# Spin–orbit matrix elements between TDA singlet and triplet states

## 1. Premises and conventions

A triplet has three spin components, so its spin–orbit coupling to a singlet consists of three matrix elements. We derive them from the amplitudes of the Tamm–Dancoff approximation (TDA) to time-dependent density functional theory. The results hold under four premises.

**P1. Reference.** The ground state $|S_0\rangle=|0\rangle$ is represented by a closed-shell determinant of real, orthonormal spatial orbitals $\varphi_p$. They solve a spin-free Kohn–Sham problem without external fields. Indices $i,j$ denote occupied orbitals, $a,b$ virtual orbitals and $p,q$ either kind. Spin labels $\mu,\nu$ take the values $\uparrow,\downarrow$ along the laboratory $z$ axis.

**P2. Operator.** The spin–orbit operator is a sum of one-electron terms,

$$
H_{\rm SO}=\sum_{n}\mathbf h(n)\cdot\mathbf s(n),\qquad \mathbf s=\tfrac12\boldsymbol\sigma ,
$$

where $n$ counts electrons and $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices. The spin $\mathbf s$ is dimensionless, so $\mathbf h$ is an energy. The operator $\mathbf h$ acts on spatial coordinates, is the same for all states, and is Hermitian with purely imaginary elements $h^k_{pq}=\langle\varphi_p|h^k|\varphi_q\rangle$, $k=x,y,z$. These last two properties give

$$
h^k_{qp}=(h^k_{pq})^*=-h^k_{pq}. \tag{1}
$$

It is a vector attached to the molecule: rotating the molecule and its orbitals by a proper rotation matrix $R$ turns $\mathbf h_{pq}$ into $R\,\mathbf h_{pq}$.

**P3. Amplitudes.** The response kernel is adiabatic and contains no spin–orbit term. The TDA equations are then a real symmetric eigenvalue problem, and we take its eigenvectors real and normalised to one.

**P4. States.** Each TDA eigenvector is represented by the combination of singly excited determinants that has the amplitudes as coefficients. All determinants are built from the orbitals of P1. The matrix elements below are defined as those between these auxiliary states.

## 2. Spatial amplitudes

Collect the amplitudes of the excitations $i{\uparrow}\to a{\uparrow}$ in a vector $X^\uparrow$ and those of $i{\downarrow}\to a{\downarrow}$ in $X^\downarrow$. The closed-shell problem is unchanged when the two spin labels are exchanged. Its TDA matrix therefore has one block $\mathsf A$ for equal spins and one block $\mathsf A'$ for opposite spins:

$$
\begin{pmatrix}\mathsf A&\mathsf A'\\ \mathsf A'&\mathsf A\end{pmatrix}
\begin{pmatrix}X^\uparrow\\X^\downarrow\end{pmatrix}
=\omega\begin{pmatrix}X^\uparrow\\X^\downarrow\end{pmatrix},
$$

with $\omega$ the excitation energy.

> **Predict.** Which combinations of $X^\uparrow$ and $X^\downarrow$ decouple, and what factor does normalisation put in front of each?

Adding and subtracting the two rows gives $(\mathsf A\pm\mathsf A')(X^\uparrow\pm X^\downarrow)=\omega\,(X^\uparrow\pm X^\downarrow)$. The solutions can thus be chosen in two families. In the first, labelled $I$, we have $X^\uparrow=X^\downarrow=X^I/\sqrt2$. In the second, labelled $J$, we have $X^\uparrow=-X^\downarrow=X^J/\sqrt2$. With the factor $1/\sqrt2$ taken out, P3 becomes a condition on the spatial amplitudes:

$$
\sum_{ia}(X^I_{ia})^2=\sum_{ia}(X^J_{ia})^2=1. \tag{2}
$$

## 3. Spin functions as two-by-two matrices

Let $c^\dagger_{p\mu}$ and $c_{p\mu}$ create and annihilate an electron in orbital $p$ with spin $\mu$. For any $2\times2$ matrix $\tau$ define

$$
E_{pq}(\tau)=\sum_{\mu\nu}\tau_{\mu\nu}\,c^\dagger_{p\mu}c_{q\nu}.
$$

The total spin and the spin–orbit operator are then

$$
\hat S_k=\sum_pE_{pp}(s_k),\qquad
H_{\rm SO}=\sum_k\sum_{pq}h^k_{pq}\,E_{pq}(s_k). \tag{3}
$$

Write a singly excited state as

$$
|X,\tau\rangle=\frac1{\sqrt2}\sum_{ia}X_{ia}\,E_{ai}(\tau)\,|0\rangle. \tag{4}
$$

By P4, the first family of Section 2 has $\tau=\mathbb 1$ and the second has $\tau=\sigma_z$. Distinct singly excited determinants are orthonormal, so

$$
\langle X',\tau'|X,\tau\rangle=\tfrac12\operatorname{tr}(\tau'^\dagger\tau)\sum_{ia}X'_{ia}X_{ia}. \tag{5}
$$

> **Predict.** The operator $\hat S_k$ leaves $X$ alone and changes $\tau$. Does it multiply $\tau$ by $s_k$ from the left, from the right, or both?

Use capital letters for spin orbitals. The fermion anticommutation rules give

$$
[c^\dagger_Pc_Q,\;c^\dagger_{P'}c_{Q'}]=\delta_{QP'}\,c^\dagger_Pc_{Q'}-\delta_{PQ'}\,c^\dagger_{P'}c_Q. \tag{6}
$$

In $[\hat S_k,E_{pq}(\tau)]$ the first term of (6) produces the product $s_k\tau$ and the second produces $-\tau s_k$. A closed shell has $\hat S_k|0\rangle=0$, so

$$
[\hat S_k,E_{pq}(\tau)]=E_{pq}([s_k,\tau]),\qquad
\hat S_k|X,\tau\rangle=|X,[s_k,\tau]\rangle. \tag{7}
$$

The spin acts from both sides, as a commutator. The unit matrix commutes with every $s_k$, which makes $|S_I\rangle=|X^I,\mathbb 1\rangle$ a singlet.

For the second family introduce the spherical unit vectors

$$
\mathbf e_0=\mathbf e_z,\qquad \mathbf e_{\pm1}=\mp\frac{\mathbf e_x\pm i\,\mathbf e_y}{\sqrt2},
$$

and set $\tau_M=\mathbf e_M\cdot\boldsymbol\sigma$. A dot product here involves no complex conjugation. With $s_\pm=s_x\pm is_y$ we have $\tau_0=\sigma_z$ and $\tau_{\pm1}=\mp\sqrt2\,s_\pm$, and the Pauli algebra gives

$$
[s_z,\tau_M]=M\tau_M,\qquad [s_\pm,\tau_0]=\sqrt2\,\tau_{\pm1},\qquad [s_\pm,\tau_{\pm1}]=0.
$$

By (7), these are the ladder relations of spin one with Condon–Shortley phases. The states

$$
|T_J,M\rangle=|X^J,\tau_M\rangle,\qquad M=0,\pm1,
$$

therefore form a triplet with one common spatial amplitude. Equations (2) and (5) show that they are orthonormal. Written out, the two outer components are

$$
|T_J,+1\rangle=-\sum_{ia}X^J_{ia}\,c^\dagger_{a\uparrow}c_{i\downarrow}|0\rangle,\qquad
|T_J,-1\rangle=\sum_{ia}X^J_{ia}\,c^\dagger_{a\downarrow}c_{i\uparrow}|0\rangle.
$$

## 4. A one-electron operator between determinants

Let $F=\sum_{PQ}f_{PQ}\,c^\dagger_Pc_Q$. Let $K,L$ be occupied spin orbitals and $C,D$ virtual ones, and write $|L{\to}D\rangle=c^\dagger_Dc_L|0\rangle$. To return this determinant to the reference, $F$ has to move the electron from $D$ back to $L$. Hence

$$
\langle0|F|L{\to}D\rangle=f_{LD}. \tag{8}
$$

> **Predict.** Between two excited determinants, $F$ can move the excited electron or the hole. What sign and what index order does the hole term have?

Commute $F$ through the excitation operator with (6):

$$
F\,c^\dagger_Dc_L|0\rangle
=\sum_Pf_{PD}\,c^\dagger_Pc_L|0\rangle
-\sum_Qf_{LQ}\,c^\dagger_Dc_Q|0\rangle
+c^\dagger_Dc_L\,F|0\rangle .
$$

Now project on $\langle K{\to}C|$. The first sum contributes when $P=C$ and $L=K$. The second contributes when $Q=K$ and $D=C$. In the last term, $F|0\rangle$ is $F_0|0\rangle$ plus single excitations, where $F_0=\sum_Kf_{KK}$. The operator $c^\dagger_Dc_L$ turns those single excitations into double excitations or zero, and neither overlaps the bra. Thus

$$
\langle K{\to}C|F|L{\to}D\rangle
=\delta_{KL}\,f_{CD}-\delta_{CD}\,f_{LK}+\delta_{KL}\delta_{CD}\,F_0. \tag{9}
$$

The hole term has a minus sign, and the hole index of the ket stands first. Moving the hole from $L$ to $K$ means moving an electron from $K$ to $L$, and the element for that move is $f_{LK}$.

For $F=H_{\rm SO}$ the elements are $f_{p\mu,q\nu}=\sum_kh^k_{pq}(s_k)_{\mu\nu}$. Each occupied orbital holds both spins, so $F_0=\sum_k\sum_ih^k_{ii}\operatorname{tr}s_k=0$, and the last term of (9) drops out.

## 5. Ground state and triplet

In (4), the determinant $|i\nu\to a\mu\rangle$ has the coefficient $X_{ia}\tau_{\mu\nu}/\sqrt2$. Equation (8) then gives

$$
\langle0|H_{\rm SO}|X,\tau\rangle
=\frac1{\sqrt2}\sum_k\sum_{ia}X_{ia}h^k_{ia}\sum_{\mu\nu}(s_k)_{\nu\mu}\tau_{\mu\nu}
=\frac1{\sqrt2}\sum_k\operatorname{tr}(s_k\tau)\sum_{ia}X_{ia}h^k_{ia}. \tag{10}
$$

> **Predict.** Put $\tau=\sigma_z$. Which component of $\mathbf h$ survives, and is the prefactor $1/2$, $1/\sqrt2$ or $\sqrt2$?

The Pauli matrices obey $\operatorname{tr}(s_k\sigma_l)=\delta_{kl}$. The $z$ component survives with a spin factor of one:

$$
\boxed{\;\langle S_0|H_{\rm SO}|T_J,0\rangle=\frac1{\sqrt2}\sum_{ia}X^J_{ia}\,h^z_{ia}\;} \tag{11}
$$

The spin factor is the sum of two halves. For spin up, $s_z$ gives $+\tfrac12$ and the triplet coefficient is positive. For spin down, both change sign, so the two contributions add. For a singlet ket they cancel, since $\operatorname{tr}s_k=0$.

## 6. Excited singlet and triplet

Apply (9) between two states of the form (4), with $K=(i,\nu)$ and $C=(a,\mu)$ in the bra and $L=(j,\nu')$ and $D=(b,\mu')$ in the ket. The two normalisation factors multiply to $\tfrac12$.

In the particle term, $\delta_{KL}$ sets $j=i$ and $\nu'=\nu$. The remaining spin sum is

$$
\sum_{\mu\mu'\nu}\tau'^{*}_{\mu\nu}\,(s_k)_{\mu\mu'}\,\tau_{\mu'\nu}=\operatorname{tr}(\tau'^\dagger s_k\tau).
$$

In the hole term, $\delta_{CD}$ sets $b=a$ and $\mu'=\mu$. The remaining spin sum is

$$
\sum_{\mu\nu\nu'}\tau'^{*}_{\mu\nu}\,\tau_{\mu\nu'}\,(s_k)_{\nu'\nu}=\operatorname{tr}(\tau'^\dagger\tau s_k).
$$

Together they give

$$
\langle X',\tau'|H_{\rm SO}|X,\tau\rangle
=\frac12\sum_k\Big[\operatorname{tr}(\tau'^\dagger s_k\tau)\sum_{iab}X'_{ia}X_{ib}h^k_{ab}
-\operatorname{tr}(\tau'^\dagger\tau s_k)\sum_{ija}X'_{ia}X_{ja}h^k_{ji}\Big]. \tag{12}
$$

> **Predict.** For a singlet bra, do the particle and hole terms have the same spin factor?

They do. With $\tau'=\mathbb 1$, the cyclic property of the trace makes both factors equal to $\operatorname{tr}(s_k\tau)$. For $\tau=\sigma_z$ this selects $k=z$, and

$$
\boxed{\;\langle S_I|H_{\rm SO}|T_J,0\rangle
=\frac12\Big[\sum_{iab}X^I_{ia}X^J_{ib}\,h^z_{ab}-\sum_{ija}X^I_{ia}X^J_{ja}\,h^z_{ji}\Big]\;} \tag{13}
$$

The index order matters: by (1), writing $h^z_{ij}$ in place of $h^z_{ji}$ would reverse the sign of the hole term.

> **Predict.** What does (12) give when bra and ket have the same spatial amplitudes?

For $X'=X$, the sum $\sum_iX_{ia}X_{ib}$ is symmetric in $a,b$, whereas $h^k_{ab}$ is antisymmetric. Their contraction vanishes, and the same argument applies to $i,j$ in the hole term. The element is zero for any $\tau$ and $\tau'$. A singlet and a triplet with identical spatial amplitudes are therefore uncoupled, and $H_{\rm SO}$ has no elements among the three components of one triplet.

## 7. The components $M=\pm1$

In (10), and in (12) with a singlet bra, the triplet component enters through a single factor,

$$
\operatorname{tr}(s_k\tau_M)=(\mathbf e_M)_k .
$$

Collect the spatial sums in a coupling vector, one for the ground state and one for each excited singlet:

$$
\mathbf V^{0J}=\frac1{\sqrt2}\sum_{ia}X^J_{ia}\,\mathbf h_{ia},\qquad
\mathbf V^{IJ}=\frac12\Big[\sum_{iab}X^I_{ia}X^J_{ib}\,\mathbf h_{ab}-\sum_{ija}X^I_{ia}X^J_{ja}\,\mathbf h_{ji}\Big]. \tag{14}
$$

> **Predict.** Does the element with $M=+1$ contain $V_x+iV_y$ or $V_x-iV_y$? With which sign?

For either kind of singlet $S$, with its vector $\mathbf V$, the element is $\langle S|H_{\rm SO}|T_J,M\rangle=\mathbf V\cdot\mathbf e_M$. That is,

$$
\boxed{\;\langle S|H_{\rm SO}|T_J,0\rangle=V_z,\qquad
\langle S|H_{\rm SO}|T_J,\pm1\rangle=\mp\frac{V_x\pm iV_y}{\sqrt2}\;} \tag{15}
$$

The combination agrees with the identity

$$
\mathbf h\cdot\mathbf s=h^zs_z+\tfrac12(h^x+ih^y)\,s_-+\tfrac12(h^x-ih^y)\,s_+ .
$$

To reach a singlet from $M=+1$ the spin projection has to be lowered, and $s_-$ comes with $h^x+ih^y$.

The Wigner–Eckart theorem gives the same dependence on $M$. By (7), the operators $E_{pq}(\mathbf e_m\cdot\mathbf s)$ with $m=0,\pm1$ form a tensor of rank one under spin rotations. In spherical components, (3) reads

$$
H_{\rm SO}=\sum_{pq}\sum_m(-1)^m\,(\mathbf h_{pq}\cdot\mathbf e_m)\,E_{pq}(\mathbf e_{-m}\cdot\mathbf s).
$$

Between a spin-one ket and a spin-zero bra the theorem states that

$$
\langle S|E_{pq}(\mathbf e_{-m}\cdot\mathbf s)|T_J,M\rangle
=\langle1\,M;1\,{-m}|0\,0\rangle\,r_{pq}
=\delta_{mM}\,\frac{(-1)^{1-M}}{\sqrt3}\,r_{pq},
$$

where the reduced element $r_{pq}$ depends on neither $m$ nor $M$. The two phase factors multiply to $-1$, leaving

$$
\langle S|H_{\rm SO}|T_J,M\rangle=-\frac1{\sqrt3}\sum_{pq}r_{pq}\,\mathbf h_{pq}\cdot\mathbf e_M .
$$

The same linear combination of orbital integrals thus serves for all three components. Equations (11) and (13) give that combination for $M=0$. Replacing $h^z$ in them by $\mp(h^x\pm ih^y)/\sqrt2$ reproduces (15).

## 8. A coupling strength independent of orientation

The three elements refer to the laboratory $z$ axis, so they change when the molecule is turned.

> **Predict.** Which stays fixed under rotation: the sum of the three moduli, or the sum of their squares?

Define the coupling strength $\Gamma\ge0$ by $\Gamma^2=\sum_M|\langle S|H_{\rm SO}|T_J,M\rangle|^2$. In

$$
\tfrac12|V_x+iV_y|^2+\tfrac12|V_x-iV_y|^2=|V_x|^2+|V_y|^2
$$

the cross terms cancel, and (15) gives

$$
\boxed{\;\Gamma=\sqrt{|V_x|^2+|V_y|^2+|V_z|^2}\;} \tag{16}
$$

Now rotate the molecule together with its orbitals. Without external fields, the spin-free problem is unchanged by a rigid rotation, so the TDA matrices and amplitudes stay the same. By P2 each $\mathbf h_{pq}$ becomes $R\,\mathbf h_{pq}$. Since (14) is linear in these integrals, $\mathbf V$ becomes $R\mathbf V$. The matrix $R$ is real and orthogonal, so

$$
(R\mathbf V)^\dagger(R\mathbf V)=\mathbf V^\dagger R^{\mathsf T}R\,\mathbf V=\mathbf V^\dagger\mathbf V .
$$

The root sum of squares $\Gamma$ is rotation invariant. The sum of the moduli is not: it equals $\Gamma$ for $\mathbf V$ along $z$ and $\sqrt2\,\Gamma$ for $\mathbf V$ along $x$.

Real amplitudes and imaginary integrals make $\mathbf V=i\mathbf v$ with $\mathbf v$ real. The elements for $M=\pm1$ are then $(v_y\mp iv_x)/\sqrt2$. They are complex conjugates and have equal moduli.

> **Predict.** Suppose $\Gamma\neq0$. If the triplet basis is chosen suitably, how many of its three states couple to the singlet?

For a real unit vector $\mathbf n$, the state $|X^J,\mathbf n\cdot\boldsymbol\sigma\rangle$ is a combination of the three triplet components, and its element with the singlet is $i\,\mathbf v\cdot\mathbf n$. By (5), three perpendicular directions give three orthonormal states. Choose one direction along $\mathbf v$. That one state has the element $i\Gamma$, and the other two have zero.

Consider the space spanned by $S_0$ and one triplet, with spin-free energies $0$ and $\Delta>0$. Sections 4 and 6 showed that $H_{\rm SO}$ vanishes within $S_0$ and within the triplet. The two uncoupled states therefore stay at $\Delta$. The coupled pair has energies $\varepsilon$ obeying $\varepsilon(\varepsilon-\Delta)=\Gamma^2$, with the roots

$$
\varepsilon=-\delta,\qquad \varepsilon=\Delta+\delta,\qquad
\delta=\sqrt{\tfrac14\Delta^2+\Gamma^2}-\tfrac12\Delta . \tag{17}
$$

These energies depend on $\mathbf V$ through $\Gamma$, so they too are independent of orientation.

## 9. Numerical illustration: ground state and $T_1$ of a model silylene

Take a silicon atom with two equal ligands as a model fragment of a silane process gas. All parameters below are assumed, and the results are those of the model.

The atom is at the origin, the ligands lie in the $yz$ plane, and $z$ is the twofold axis. The orthonormal basis consists of the silicon orbitals $p_x,p_y,p_z$, a totally symmetric function $\chi_s$, and a ligand function $\chi_y$ with the symmetry of $p_y$. The model keeps four orbitals:

| Orbital | Form | Occupation | Parity in $x$, $y$ |
|---|---|---|---|
| $\varphi_1$, bonding | $\sqrt{w_b}\,p_y+\sqrt{1-w_b}\,\chi_y$ | 2 | $+,-$ |
| $\varphi_2$, lone pair | $\sqrt{w_n}\,p_z+\sqrt{1-w_n}\,\chi_s$ | 2 | $+,+$ |
| $\varphi_3$, out of plane | $p_x$ | 0 | $-,+$ |
| $\varphi_4$, antibonding | $\sqrt{1-w_b}\,p_y-\sqrt{w_b}\,\chi_y$ | 0 | $+,-$ |

The assumed weights are $w_n$ = 0.6 and $w_b$ = 0.3. We set $\mathbf h=\zeta\,\mathbf l$ within the silicon $p$ shell and zero on the other basis functions, with $\mathbf l=-i\,\mathbf r\times\nabla$ and an assumed $\zeta$ = 20 meV.

The excitations $2\to3$, $1\to3$, $2\to4$ and $1\to4$ have the parities $(-,+)$, $(-,-)$, $(+,-)$ and $(+,+)$. The TDA matrices commute with both reflections, and these four parity pairs differ, so the matrices are diagonal. Each state has a single amplitude, which we take as $+1$. We assume that the triplet $2\to3$ is the lowest, $T_1$, at an assumed energy $\Delta$ = 1 eV.

Applying $\mathbf l$ to $p$ functions, which are $x$, $y$ or $z$ times a common radial factor, gives $\langle p_m|l_k|p_n\rangle=-i\epsilon_{kmn}$, with $\epsilon_{kmn}$ the Levi-Civita symbol and $m,n$ now Cartesian labels. If $\mathbf u_p$ is the vector of the three $p$ coefficients of $\varphi_p$, then

$$
\mathbf h_{pq}=-i\zeta\;\mathbf u_p\times\mathbf u_q . \tag{18}
$$

> **Predict.** Along which axis does the coupling vector between $S_0$ and $T_1$ point, and which $M$ has a vanishing element?

Here $\mathbf u_2=\sqrt{w_n}\,\mathbf e_z$ and $\mathbf u_3=\mathbf e_x$. Equations (14) and (18) give

$$
\mathbf V=\frac{\mathbf h_{23}}{\sqrt2}=-i\zeta\sqrt{\frac{w_n}2}\;\mathbf e_y .
$$

By (15), the element for $M=0$ vanishes, and those for $M=\pm1$ both equal $-\zeta\sqrt{w_n}/2$, which is −7.75 meV. The coupling strength $\Gamma=\zeta\sqrt{w_n/2}$ is 11.0 meV.

Turn the molecule about $x$ through an angle $\theta$, so that $\mathbf e_y$ goes into $\cos\theta\,\mathbf e_y+\sin\theta\,\mathbf e_z$. The element for $M=0$ becomes $-i\Gamma\sin\theta$, and those for $M=\pm1$ become $-\Gamma\cos\theta/\sqrt2$:

| $\theta$ | Modulus, $M=0$ (meV) | Modulus, each of $M=\pm1$ (meV) | Root sum of squares (meV) |
|---|---|---|---|
| $0$ | 0 | 7.75 | 11.0 |
| $\pi/6$ | 5.48 | 6.71 | 11.0 |
| $\pi/2$ | 11.0 | 0 | 11.0 |

The root sum of squares stays flat at $\Gamma$ = 11.0 meV while the rotation moves the coupling from $M=\pm1$ to $M=0$. The curves show the moduli of the $S_0$–$T_1$ elements against $\theta$, for $\zeta$ = 20 meV and $w_n$ = 0.6. Their plain sum depends on the orientation: it starts at $\sqrt2\,\Gamma$, passes through a maximum and falls to $\Gamma$ at $\theta=\pi/2$, where $\mathbf V$ lies along $z$.

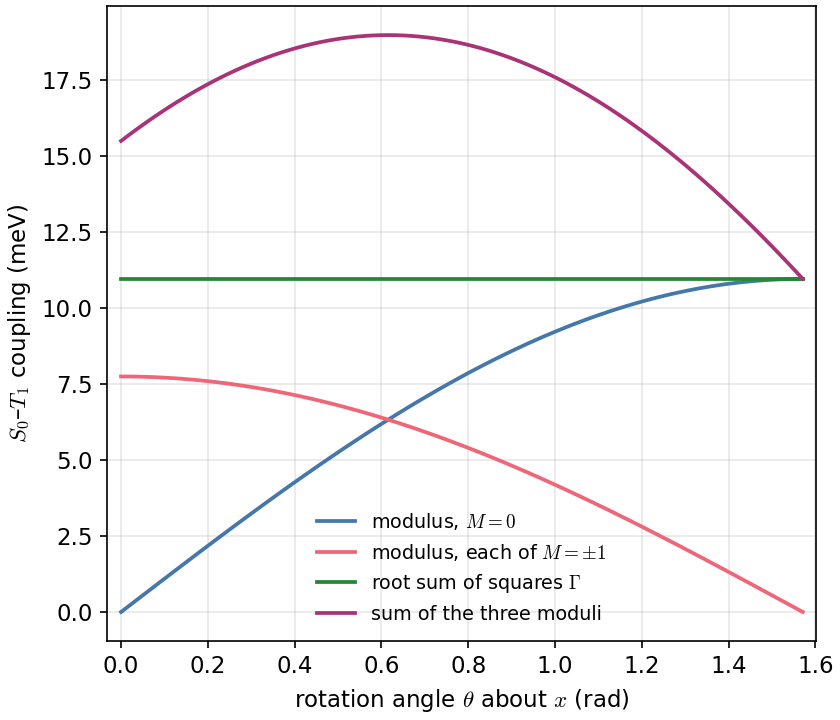

> **Predict.** Return to $\theta=0$. Which excited singlet couples to $T_1$ through the hole term, and which through the particle term?

The singlet $1\to3$ shares its virtual orbital with $T_1$, so the hole term acts. Its vector is $-\tfrac12\mathbf h_{21}=-\tfrac i2\zeta\sqrt{w_nw_b}\,\mathbf e_x$, with a strength of 4.24 meV. The singlet $2\to4$ shares its hole with $T_1$, so the particle term acts. Its vector is $\tfrac12\mathbf h_{43}=\tfrac i2\zeta\sqrt{1-w_b}\,\mathbf e_z$, with a strength of 8.37 meV. The singlet $2\to3$ has the same spatial amplitude as $T_1$ and is uncoupled by Section 6. The singlet $1\to4$ shares neither orbital with $T_1$, so both sums in (14) vanish.

Finally, restrict the Hamiltonian to $S_0$ and the three components of $T_1$. Equation (17) gives $\delta$ = 0.120 meV. In this four-state space the ground state falls by $\delta$, the triplet state with $\mathbf n$ along the molecular $y$ axis rises by $\delta$, and the other two triplet states remain at 1 eV.